## How the shift and relaxation respond to changes in the carrier gas

Nuclei in an n-type semiconductor are coupled to the conduction electrons by the contact interaction, which gives them a shift $K$ and a spin–lattice relaxation rate $1/T_1$. How do $K$, $1/T_1$ and the product $P=K^2T_1T$ respond to each of the following changes, made one at a time?

- (a) The electron density $n$ is doubled.
- (b) The temperature $T$ is doubled at fixed $n$.
- (c) Four of six equivalent valleys are raised until they are empty, at fixed $n$.
- (d) The carrier $g$ factor is halved at fixed contact coupling.
- (e) The density of each Bloch state at the nucleus is doubled.

Each change is applied to a model of silicon nuclei in metallic Si:P with $n$ = 5 × 10¹⁸ cm$^{-3}$, starting from a cold state at 4 K and from a hot state at 500 K.

### Premises and general formulas

The electrons are independent and occupy $\nu$ equivalent parabolic valleys with density-of-states mass $m$ per valley. The model contains no holes and no bound donor states, so $n$ does not depend on $T$. With the energy $E$ measured from the band edge, the density of states per volume, counting both spins, is

$$\rho(E)=\frac{2N_c\sqrt{E}}{\sqrt{\pi}\,(k_BT)^{3/2}},\qquad N_c=2\nu\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2}.$$

The nucleus has spin $I=1/2$ and Zeeman energy $-\hbar\gamma_nB(1+K)I_z$, which defines $K$. The electron Zeeman energy is $g\mu_BBs_z$. Both are taken to be small compared with $k_BT$. In SI units the coupling to a nucleus at the origin is

$$H=\tfrac{2}{3}\mu_0g_e\mu_B\hbar\gamma_n\,\mathbf I\cdot\mathbf s\,\delta(\mathbf r),$$

where $g_e>0$ is the free-electron $g$ factor. Each Bloch state is taken as a product of an orbital and a spin function, with $|\psi(0)|^2=\eta/V$ in a volume $V$ and the same $\eta$ for all states. Between any two orbitals, in the same valley or in different ones, $H$ then equals $(A/V)\,\mathbf I\cdot\mathbf s$ up to a phase, with

$$A=\tfrac{2}{3}\mu_0g_e\mu_B\hbar\gamma_n\eta .$$

**Shift.** Let $f(E)$ be the Fermi function with chemical potential $\mu$, and $f'=\partial f/\partial E$. The field moves the two spin bands by $\pm g\mu_BB/2$. To first order in $B$ the spin density is $-g\mu_BBD/4$, where $D=\int\rho\,(-f')\,dE=\partial n/\partial\mu$. Multiplying by $AI_z$ and equating to $-\hbar\gamma_nBKI_z$ gives

$$K=\frac{Ag\mu_BD}{4\hbar\gamma_n}=\tfrac{1}{6}\mu_0g_eg\mu_B^2\eta D .$$

The shift is positive for $g>0$, whatever the sign of $\gamma_n$.

**Relaxation.** The term $\tfrac12(I_+s_-+I_-s_+)$ in $\mathbf I\cdot\mathbf s$ has a flip-flop matrix element of modulus $\tfrac{1}{2}|A|/V$. The golden rule gives the nuclear flip rate in either direction,

$$W=\frac{2\pi}{\hbar}\left(\frac A2\right)^2\int\left(\frac\rho2\right)^2f(1-f)\,dE .$$

The nuclear population difference decays at twice this rate. Since $f(1-f)=-k_BTf'$,

$$\frac1{T_1}=\frac{\pi A^2k_BT}{4\hbar}\,Q,\qquad Q=\int\rho^2(-f')\,dE .$$

The coupling $A$ cancels in the product:

$$P=S\,\frac{D^2}{Q},\qquad S=\frac{\hbar}{4\pi k_B}\left(\frac{g\mu_B}{\hbar\gamma_n}\right)^2 .$$

Here $S$ is the Korringa constant for the carrier $g$ factor.

**Parabolic band.** Put $\zeta=\mu/k_BT$ and

$$F_j(\zeta)=\frac1{\Gamma(j+1)}\int_0^\infty\frac{y^j\,dy}{e^{y-\zeta}+1},$$

so that $dF_j/d\zeta=F_{j-1}$ and $F_0=\ln(1+e^\zeta)$. The density fixes $\zeta$ through

$$x\equiv n/N_c=F_{1/2}(\zeta).\tag{1}$$

Differentiation gives $D=N_cF_{-1/2}/k_BT$, and integration by parts gives $Q=(4/\pi)N_c^2F_0/(k_BT)^2$. Hence

$$K=\frac{\mu_0g_eg\mu_B^2\eta N_c}{6k_BT}F_{-1/2},\qquad \frac1{T_1}=\frac{A^2N_c^2}{\hbar k_BT}F_0,\qquad P=\frac\pi4S\,\frac{F_{-1/2}^2}{F_0}.\tag{2}$$

### The two limits

For non-degenerate carriers, $x\ll1$, the series $F_j=e^\zeta-e^{2\zeta}/2^{j+1}+\dots$ gives, with first-order corrections in $x$,

$$\begin{aligned}K&=\frac{\mu_0g_eg\mu_B^2\eta\,n}{6k_BT}\left[1-2^{-3/2}x\right],\\ \frac1{T_1}&=\frac{A^2nN_c}{\hbar k_BT}\left[1-\left(\tfrac12-2^{-3/2}\right)x\right],\\ P&=\frac\pi4S\,\frac n{N_c}\left[1-\left(\frac{3}{2^{3/2}}-\tfrac{1}{2}\right)x\right].\end{aligned}\tag{3}$$

At leading order $K\propto n/T$ and $1/T_1\propto\nu nT^{1/2}$.

For degenerate carriers, $t=k_BT/E_F\ll1$ with $E_F=\tfrac{1}{2}(\hbar^2/m)(3\pi^2n/\nu)^{2/3}$. The Sommerfeld expansion

$$F_j=\frac{\zeta^{j+1}}{\Gamma(j+2)}\left[1+\frac{\pi^2j(j+1)}{6\zeta^2}+\dots\right]$$

turns Eq. (1) into $\mu=\lambda E_F$ with $\lambda=1-\tfrac{1}{3}(\pi t/2)^2$. To the same order,

$$K=\frac{\mu_0g_eg\mu_B^2\eta\,n}{4E_F}\,\lambda,\qquad\frac1{T_1}=\frac{\pi k_BT}{\hbar}\left(\frac{3An}{4E_F}\right)^2\lambda,\qquad P=S\lambda.\tag{4}$$

At leading order $K\propto\nu^{2/3}n^{1/3}$ and $1/T_1\propto\nu^{4/3}n^{2/3}T$, and the Korringa relation $P=S$ holds.

### Predictions by reasoning

**(a) Density.** Non-degenerate electrons polarize and scatter without blocking one another, so $K$ and $1/T_1$ both double, and $P$ doubles with them. In the degenerate gas the response is set by $\rho(E_F)=3n/2E_F\propto n^{1/3}$. This enters the shift once and the rate twice, through initial and final states. The factors are $2^{1/3}$ and $2^{2/3}$, and $P$ is unchanged.

**(b) Temperature.** The non-degenerate polarization follows the Curie law, so $K$ halves. The density of final states at the thermal energy grows as $T^{1/2}$, so the rate rises by $2^{1/2}$ and $P$ is multiplied by $2^{-3/2}$. In the degenerate gas the window of partly occupied states doubles in width, which doubles the rate. The shift is unchanged at leading order, and $\lambda$ decides the sign: $K$ changes by the fraction $-\pi^2t^2/4$, with $t$ the starting value.

**(c) Valleys.** A non-degenerate electron keeps its polarization but loses two thirds of its final states. The rate falls to one third and $P$ triples. Since $x$ triples, Eq. (3) predicts a fractional change in $K$ of $-x/\sqrt2$, with $x$ the starting value. In the degenerate gas $E_F$ rises by $3^{2/3}$, so $K$ is multiplied by $3^{-2/3}$ and the rate by $3^{-4/3}$, leaving $P$ unchanged.

**(d) Carrier $g$ factor.** The factor $g$ sets the polarization but is absent from the flip-flop matrix element. By Eq. (2), at any degeneracy $K$ halves, $T_1$ is unchanged, and both $P$ and $S$ fall to one quarter.

**(e) Density at the nucleus.** Doubling $\eta$ doubles $A$. At any degeneracy $K$ doubles, the rate quadruples and $P$ is unchanged.

### Calculation

The assumed parameters are $\nu$ = 6, $m/m_e$ = 0.3, $g$ = 2, $\eta$ = 200 and $\gamma_n$ = -5 × 10⁷ s$^{-1}$ T$^{-1}$. All the numbers that follow belong to this model. They give $E_F/k_B$ = 125 K and $S$ = 7.52 × 10⁻⁶ s K. Solving Eq. (1) and inserting $\zeta$ in Eq. (2) gives the starting states.

| State | $n/N_c$ | $\zeta$ | $K$ | $T_1$ (s) | $P/S$ |
|---|---|---|---|---|---|
| Cold | 131 | 31.2 | 6.27 × 10⁻⁵ | 478 | 0.999 |
| Hot | 0.0939 | −2.33 | 1.01 × 10⁻⁵ | 10.3 | 0.0701 |

The cold state, with $t$ = 0.0320, is to be compared with Eq. (4), and the hot state with Eq. (3). For changes (a) to (c), Eq. (1) is solved again. Each entry below is the new value divided by the starting value, with the leading-order prediction in parentheses.

| State and change | $K$ | $1/T_1$ | $P$ |
|---|---|---|---|
| Cold, $n$ doubled | 1.261 (1.260) | 1.588 (1.587) | 1.001 (1) |
| Cold, $T$ doubled | 0.997 (1) | 1.995 (2) | 0.997 (1) |
| Cold, $\nu\to\nu/3$ | 0.481 (0.481) | 0.231 (0.231) | 1.001 (1) |
| Hot, $n$ doubled | 1.938 (2) | 1.974 (2) | 1.903 (2) |
| Hot, $T$ doubled | 0.511 (1/2) | 1.427 (1.414) | 0.365 (0.354) |
| Hot, $\nu\to\nu/3$ | 0.940 (1) | 0.325 (1/3) | 2.721 (3) |

The cold entries agree with the degenerate power laws to within half a percent. The hot entries depart from the Boltzmann laws in the direction required by Eq. (3), whose three corrections are all negative. Changes (a) and (c) raise $x$ and give factors below the predictions, while change (b) lowers $x$ and gives factors above them.

The two shift responses that vanish at leading order are both decreases. Doubling the temperature of the cold state changes $K$ by −0.258 %, against −0.253 % from $-\pi^2t^2/4$. Emptying four valleys in the hot state changes $K$ by −6.0 %, against −6.6 % from $-x/\sqrt2$.

The product $P$ therefore distinguishes the two regimes. In the degenerate gas it stays at $S$ to leading order under changes (a) to (c), whereas in the non-degenerate gas it follows $n/N_c$. Inferring $T_1$ from the shift of the hot state by setting $P=S$ would overestimate it by a factor of 14.3. The leading term of Eq. (3) instead yields $n/N_c=4P/\pi S$ without knowledge of $\eta$, which for the hot state gives 0.0892 against the model's value of 0.0939.

A smooth bend around $n/N_c=4/\pi$ joins the two regimes when $P/S$ from Eqs. (1) and (2) is plotted against $n/N_c$, the only parameter on which it depends. The full result stays below both leading-order limits, $P/S=\pi n/4N_c$ and $P/S=1$, and falls furthest short of them where they meet. The hot state lies on the rising branch and the cold state on the Korringa plateau.

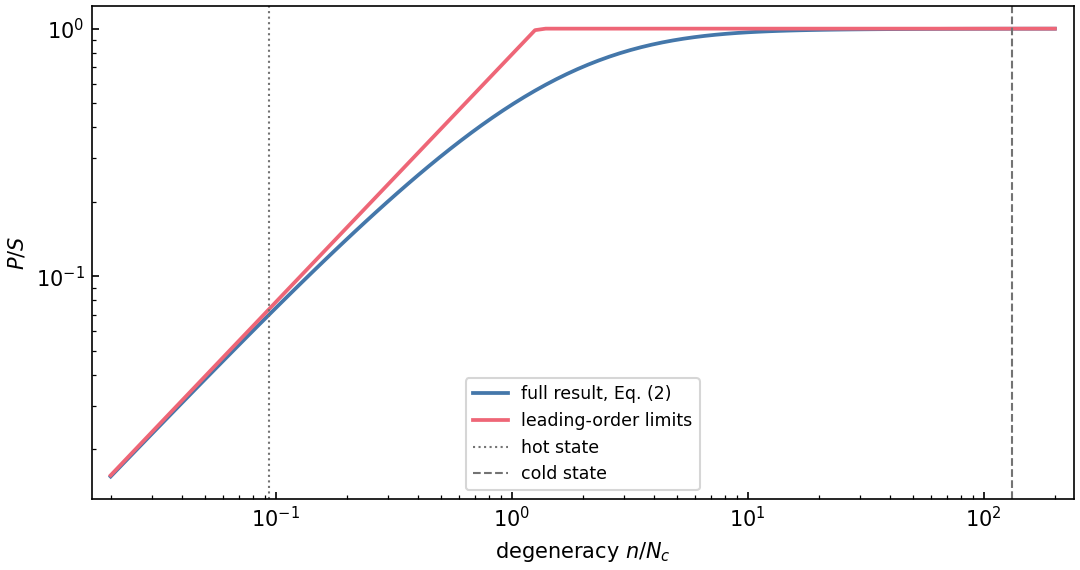

